Dear colleague,

**My first calculation below is wrong**; its symptom and repair follow.

We want the probability $P_0$ that a circular pad of radius $b$ under a conductive adhesive is open. I model the particles as a uniform equilibrium fluid monolayer of hard discs, unchanged by bonding, with radius $R$, number density $n$ and coverage $q=n\pi R^2$. A particle conducts if its centre lies on the pad, so "open" means that no centre does. Your values are $R$ = 2 µm, $b$ = 6 µm and $q$ = 0.1.

**The wrong attempt**

In scaled-particle theory, derived below, a test disc of radius $s\ge0$ fits at a given point without overlapping a particle with probability

$$\Pi(s)=(1-q)\exp\left[-\frac{2\pi nRs}{1-q}-\frac{\pi ns^2}{(1-q)^2}\right].\tag{1}$$

Treating the open pad as an empty disc of radius $b$, I set

$$P_{\rm wrong}=\Pi(b)\qquad\text{(wrong)}\tag{2}$$

and obtain 0.152.

**The symptom**

The probability of finding at least one centre on the pad cannot exceed the mean number of centres, $n\pi b^2$. Hence

$$P_0\ge1-n\pi b^2.$$

Your pad, with a bound of 0.100, hides the fault. At $b=R$, however, the bound is 0.900 and (2) gives 0.637. As $b\to0$, (2) tends to $1-q$: a pad without area would conduct with probability $q$.

**The faulty line**

It is (2). A test disc of radius $s$ excludes particle centres from a circle of radius $R+s$. Equation (2) therefore empties a circle of radius $b+R$ = 8.0 µm, counting particles that merely overhang the pad's edge as contacts. Matching the exclusion circle to the pad requires $s=b-R$.

**The mended derivation**

Let $w(s)=-\ln\Pi(s)$ be the reversible insertion work in units of $k_BT$. Centres are at least $2R$ apart, so for $-R\le s\le0$ the exclusion circle holds at most one, and $\Pi=1-\pi n(R+s)^2$. Thus

$$w(0)=-\ln(1-q),\qquad w'(0)=\frac{2\pi nR}{1-q}.$$

For large $s$ the leading work is $p\pi s^2$, with $p$ the two-dimensional pressure. The scaled-particle approximation adopts, for all $s\ge0$, the quadratic with this value, slope and leading term:

$$w(s)=-\ln(1-q)+\frac{2\pi nRs}{1-q}+\pi nZs^2,\qquad Z=\frac{p}{nk_BT}.$$

At $s=R$ the test disc is another particle, so $w(R)=-\ln(1-q)+2q/(1-q)+qZ$ is the excess chemical potential in units of $k_BT$. The isothermal Gibbs–Duhem relation, $d(qZ)/dq=1+q\,dw(R)/dq$, then gives

$$\frac{d(qZ)}{dq}=\frac{1+q}{(1-q)^3}.$$

Integrating from zero pressure at $q=0$ yields $Z=(1-q)^{-2}$, which establishes (1). With $s=b-R$, for $b\ge R$,

$$\boxed{P_0=(1-q)\exp\left[-\frac{2\pi nR(b-R)}{1-q}-\frac{\pi n(b-R)^2}{(1-q)^2}\right].}\tag{3}$$

For $b\le R$, the single-centre result $P_0=1-n\pi b^2$ applies. Equation (3) joins it at $b=R$ and reduces to $1-n\pi b^2$ to first order in $n$, whereas (2) reduces to $1-n\pi(b+R)^2$.

Replacing $s=b$ by $s=b-R$ removes the symptom, as the plot of the open probability against pad radius shows for $R$ = 2 µm and $q$ = 0.1. The mended result follows the bound $1-n\pi b^2$ (drawn as zero where negative) up to $b=R$ and then stays above it, following (3). The wrong curve starts at $1-q$ instead of 1 and lies below the bound until just short of your pad's radius.

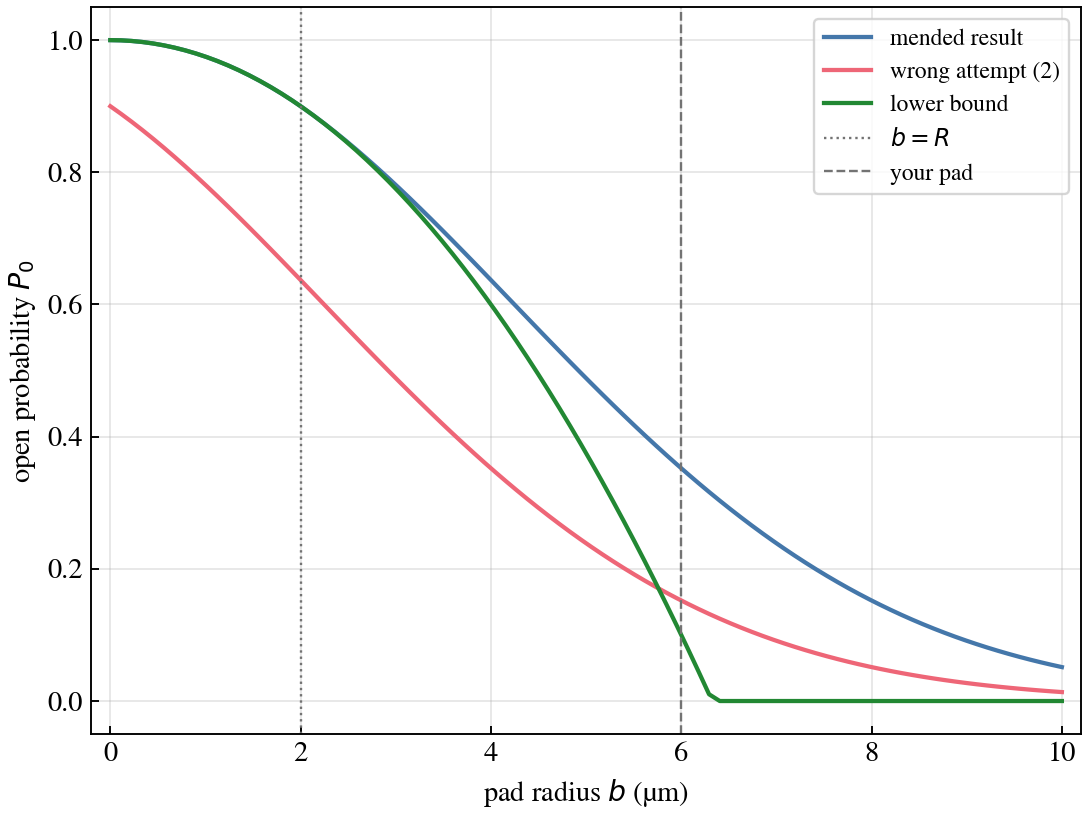

**The size of the error**

Dividing (3) by (2) gives

$$\frac{P_0}{P_{\rm wrong}}=\exp\left[\frac{2q}{1-q}+\frac{q\,(2b/R-1)}{(1-q)^2}\right].$$

The exponent is positive for $b\ge R$, so the slip makes the joint look too reliable. For your pad, $s$ = 4.0 µm and the model's open probability is **0.352**, against the wrong 0.152. The slip underestimates it by a factor of 2.32.